# Stiffness of the crab-leg flexure

## Result

A crab leg is an L-shaped flexure lying in the plane of the chip. Its shin, of length $b$, runs from the anchor to the corner, normal to the motion. Its thigh, of length $a$, runs from the corner to the shuttle, along the motion. The shuttle translates by $\delta$ along the thigh, without rotating and without moving sideways. With axial strain neglected, the force $F$ that the shuttle exerts on the leg is $F=k\delta$, where

$$
k=\frac{3EI_b}{b^3}\,\frac{4+r}{1+r},\qquad r=\frac{I_b\,a}{I_a\,b}.
$$

Here $E$ is Young's modulus, and $I_a$ and $I_b$ are the second moments of area of thigh and shin for bending in the plane of the chip. A rectangular section of thickness $t$ and in-plane width $w$ has $I=tw^3/12$. The number $r$ is the bending compliance of the thigh, $a/(EI_a)$, divided by that of the shin, $b/(EI_b)$.

**Limits.** The derivative of $(4+r)/(1+r)$ is $-3/(1+r)^2$, so for a given shin $k$ falls steadily as $r$ grows. For $r\to0$ the thigh holds the corner against rotation and $k\to12EI_b/b^3$. For $r\to\infty$ the corner turns freely and $k\to3EI_b/b^3$.

**Design form.** Let $\kappa=kb^3/(3EI_b)$. Solving $\kappa(1+r)=4+r$ gives

$$
r=\frac{4-\kappa}{\kappa-1},\qquad a=r\,b\,\frac{I_a}{I_b},\qquad 1<\kappa<4 .
$$

**Four legs.** Place two equal legs as mirror images in the axis of motion. When the shuttle translates along this axis, their sideways forces and their torques on it cancel in pairs. Pure translation is therefore an equilibrium state under a force along the axis. A second pair, mirrored in the line normal to the axis, has the same stiffness, because reversing $\delta$ in a linear leg reverses $F$. The four legs act in parallel, and the stage has $K=4k$.

## Values for a fused silica stage

The model stage has four legs of fused silica, treated as isotropic and linearly elastic with an assumed Young's modulus of 70 GPa. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| Thickness $t$ | 20 μm |
| Shin length $b$ | 200 μm |
| Shin width $w_b$ | 5 μm |
| Thigh length $a$ | 100 μm |
| Thigh width $w_a$ | 6 μm |
| Compliance ratio $r$ | 0.289 |
| Stiffness of one leg $k$ | 18.2 N/m |
| Stiffness of the stage $K$ | 72.8 N/m |

Setting $r=0$, as if the thigh were rigid in bending, would give 87.5 N/m for the stage.

A travel of 1 μm takes a force of 7.28 × 10⁻⁵ N. The largest slope in a leg is then 0.00711, and the largest bending stress in the shin is 23.3 MPa, by formulas proved in the first derivation.

Suppose that the stage is to have $K=$ 60 N/m with the same shins and the same widths. Then $\kappa=$ 2.74, which lies between 1 and 4. The design form gives $r=$ 0.721 and a thigh length of 249 μm.

## First derivation: deflection curves

**Conventions.** Let $x$ point along the motion, from corner to shuttle, and let $y$ point along the shin, from anchor to corner. The shin deflects by $u(y)$ in the $+x$ direction. The thigh deflects by $v(s)$ in the $+y$ direction, where $s$ is the distance from the corner. With $x$ to the right and $y$ upward, a positive $u'$ is a clockwise rotation and a positive $v'$ is a counterclockwise one.

**Shape of the shin.** An inextensible thigh carries the shuttle's displacement to the corner, so $u(b)=\delta$. Let the corner turn clockwise by $\varphi$. Without load between its ends, the shin obeys $EI_bu''''=0$, with

$$
u(0)=u'(0)=0,\qquad u(b)=\delta,\qquad u'(b)=\varphi .
$$

The cubic that meets these conditions is

$$
u(y)=\frac{3\delta-\varphi b}{b^2}\,y^2-\frac{2\delta-\varphi b}{b^3}\,y^3 .
$$

**Shape of the thigh.** An inextensible shin keeps the corner from moving along $y$, and the shuttle does not move sideways or rotate. The rigid corner keeps its right angle. Hence

$$
v(0)=0,\qquad v'(0)=-\varphi,\qquad v(a)=v'(a)=0,
$$

and the cubic solution of $EI_av''''=0$ is

$$
v(s)=-\varphi\,s\left(1-\frac{s}{a}\right)^2 .
$$

**Balance of moments at the corner.** The clockwise moment that the corner exerts on the shin is $EI_bu''(b)$. The clockwise moment that it exerts on the thigh is $EI_av''(0)$. No outside moment acts on the corner, so their sum vanishes. The two curvatures are

$$
u''(b)=\frac{4\varphi b-6\delta}{b^2},\qquad v''(0)=\frac{4\varphi}{a}.
$$

The balance therefore reads

$$
4\varphi\left(\frac{I_b}{b}+\frac{I_a}{a}\right)=\frac{6I_b\delta}{b^2}.
$$

Dividing by $4I_b/b$ and using $I_ab/(I_ba)=1/r$ gives

$$
\varphi=\frac{3\delta}{2b}\,\frac{r}{1+r}.
$$

**Force.** The force on the tip of the shin in the $+x$ direction is $-EI_bu'''(b)$. The thigh passes this force on from the shuttle unchanged, so

$$
F=\frac{6EI_b}{b^3}(2\delta-\varphi b)
=\frac{6EI_b\delta}{b^3}\left[2-\frac{3r}{2(1+r)}\right]
=\frac{3EI_b}{b^3}\,\frac{4+r}{1+r}\,\delta .
$$

This is the stated result.

**Largest slope.** The shin's slope $u'(y)$ is a parabola that opens downward, because $\varphi b<3\delta/2<2\delta$. Its top lies between anchor and corner and has the height

$$
u'_{\max}=\frac{(3\delta-\varphi b)^2}{3b\,(2\delta-\varphi b)} .
$$

In the thigh, $v'=-\varphi(1-s/a)(1-3s/a)$ has its greatest magnitude, $\varphi$, at the corner. Since $\varphi=u'(b)\le u'_{\max}$, the slope nowhere exceeds $u'_{\max}$.

**Largest stress in the shin.** The curvature of the shin is linear in $y$, so its extremes lie at the ends. At the anchor it is

$$
u''(0)=\frac{2(3\delta-\varphi b)}{b^2}=\frac{3\delta}{b^2}\,\frac{2+r}{1+r}.
$$

At the corner its magnitude is $6\delta/[b^2(1+r)]$, which is smaller for every $r>0$. The largest bending stress in the shin is thus at the anchor and equals $Ew_bu''(0)/2$.

## Second derivation: complementary energy

**Released leg.** Cut the thigh from the shuttle and replace the shuttle by the loads that it exerts: a force $F$ along $+x$, a force $V$ along $+y$ and a counterclockwise moment $M$. The leg is now a bent cantilever, and statics alone gives its bending moments. At a distance $\xi$ from the cut, the thigh carries

$$
m_a(\xi)=M+V\xi .
$$

At a distance $\eta$ from the corner towards the anchor, the shin carries

$$
m_b(\eta)=M+Va-F\eta .
$$

**Energy.** With bending as the sole store of energy,

$$
U^*=\int_0^a\frac{m_a^2}{2EI_a}\,d\xi+\int_0^b\frac{m_b^2}{2EI_b}\,d\eta .
$$

By Castigliano's second theorem for a linearly elastic structure, the derivative of $U^*$ with respect to a load is the displacement that does work with this load. The three conditions at the shuttle are

$$
\frac{\partial U^*}{\partial M}=0,\qquad
\frac{\partial U^*}{\partial V}=0,\qquad
\frac{\partial U^*}{\partial F}=\delta .
$$

The first forbids rotation, the second forbids sideways motion, and the third sets the travel.

**Redundant loads.** Write $Q=M+Va$ for the moment at the corner. After multiplication by $E$, the first two conditions become

$$
\frac{1}{I_a}\left(Ma+\frac{Va^2}{2}\right)+\frac{1}{I_b}\left(Qb-\frac{Fb^2}{2}\right)=0,
$$

$$
\frac{1}{I_a}\left(\frac{Ma^2}{2}+\frac{Va^3}{3}\right)+\frac{a}{I_b}\left(Qb-\frac{Fb^2}{2}\right)=0 .
$$

Subtracting $a$ times the first from the second removes the shin and leaves $-Ma^2/2-Va^3/6=0$. Hence $V=-3M/a$ and $Q=-2M$, or

$$
M=-\frac{Q}{2},\qquad V=\frac{3Q}{2a},\qquad Ma+\frac{Va^2}{2}=\frac{Qa}{4}.
$$

Inserting the last expression into the first condition and multiplying by $I_b/b$ yields

$$
Q\left(\frac r4+1\right)=\frac{Fb}{2},\qquad Q=\frac{2Fb}{4+r}.
$$

**Travel.** The third condition gives

$$
\delta=-\frac{1}{EI_b}\int_0^b\eta\,(Q-F\eta)\,d\eta
=\frac{1}{EI_b}\left(\frac{Fb^3}{3}-\frac{Qb^2}{2}\right)
=\frac{Fb^3}{EI_b}\left(\frac13-\frac{1}{4+r}\right).
$$

The last bracket equals $(1+r)/[3(4+r)]$, so

$$
k=\frac F\delta=\frac{3EI_b}{b^3}\,\frac{4+r}{1+r}.
$$

The result is proved again. This route also supplies the loads that the shuttle must exert to stay on its course: $V=3Fb/[a(4+r)]$ and $M=-Fb/(4+r)$.

## What each route assumes

**Both routes.** The legs are slender, uniform and linearly elastic. They bend in the plane of the chip by Euler–Bernoulli theory, without shear strain. Slopes are small, and equilibrium is written for the undeformed shape, so axial forces add nothing to the bending moments. Anchor and corner are rigid, and the leg is free of stress at $\delta=0$.

**Deflection curves.** Neglect of axial strain enters as geometry: the corner moves by $\delta$ along $x$ and by nothing along $y$. The shuttle's constraints are the end conditions $v(a)=v'(a)=0$. The route needs continuity of rotation at the corner and equilibrium there. It needs no energy theorem, and it finds $k$ without the shuttle's reactions $V$ and $M$.

**Complementary energy.** Neglect of axial strain enters as the absence of axial force from $U^*$. The rigid corner and anchor enter by storing no energy. The shuttle's constraints are the two vanishing derivatives. The route needs Castigliano's theorem, and hence linear elasticity and supports that do not yield. It needs no deflection curve.

**The sideways constraint.** If the shuttle may move sideways but still may not rotate, the condition $\partial U^*/\partial V=0$ is replaced by $V=0$. The condition on $M$ then gives $M=Fb/[2(1+r)]$, and the third condition gives

$$
k_{\text{free}}=\frac{12EI_b}{b^3}\,\frac{1+r}{1+4r}.
$$

Since $3(4+r)(1+4r)-12(1+r)^2=27r>0$, this stiffness is lower than $k$ for every $r>0$. The stated result therefore requires the sideways constraint, which the mirrored legs of the stage provide.

The figure compares $k$ with $k_{\text{free}}$ as functions of $r$ for a given shin, both in units of $3EI_b/b^3$. The two stiffnesses approach each other at both ends, near 4 for small $r$ and near 1 for large $r$. In between, $k_{\text{free}}$ falls earlier, so the sideways constraint matters most when thigh and shin have comparable bending compliances.

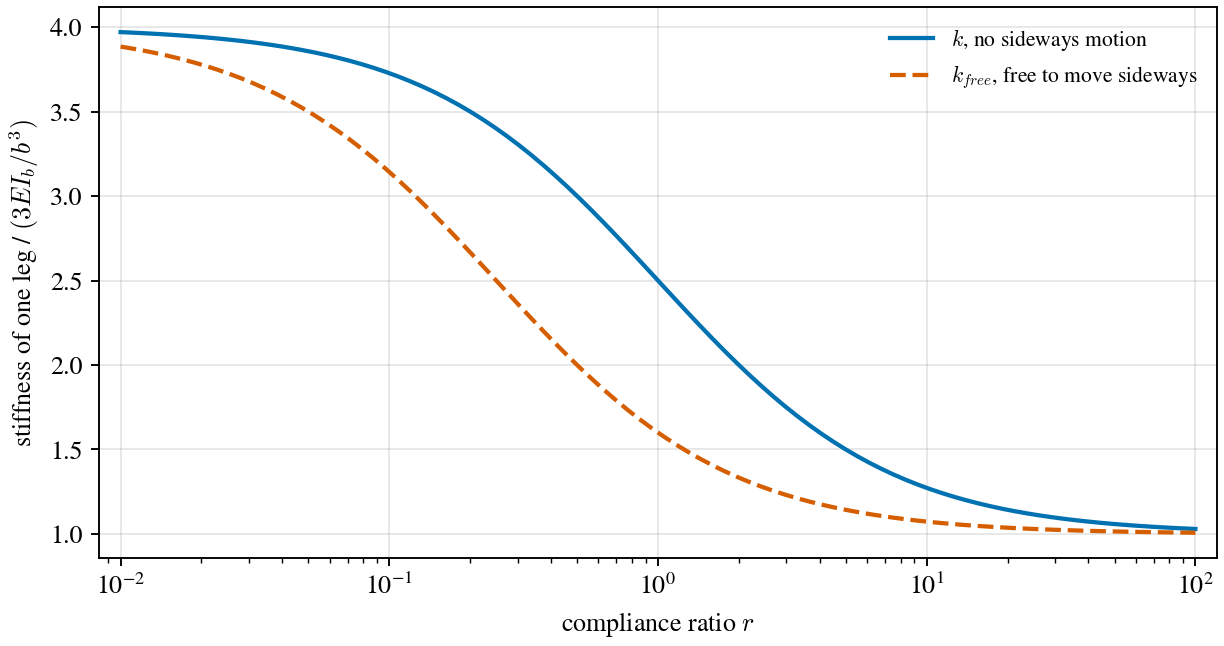

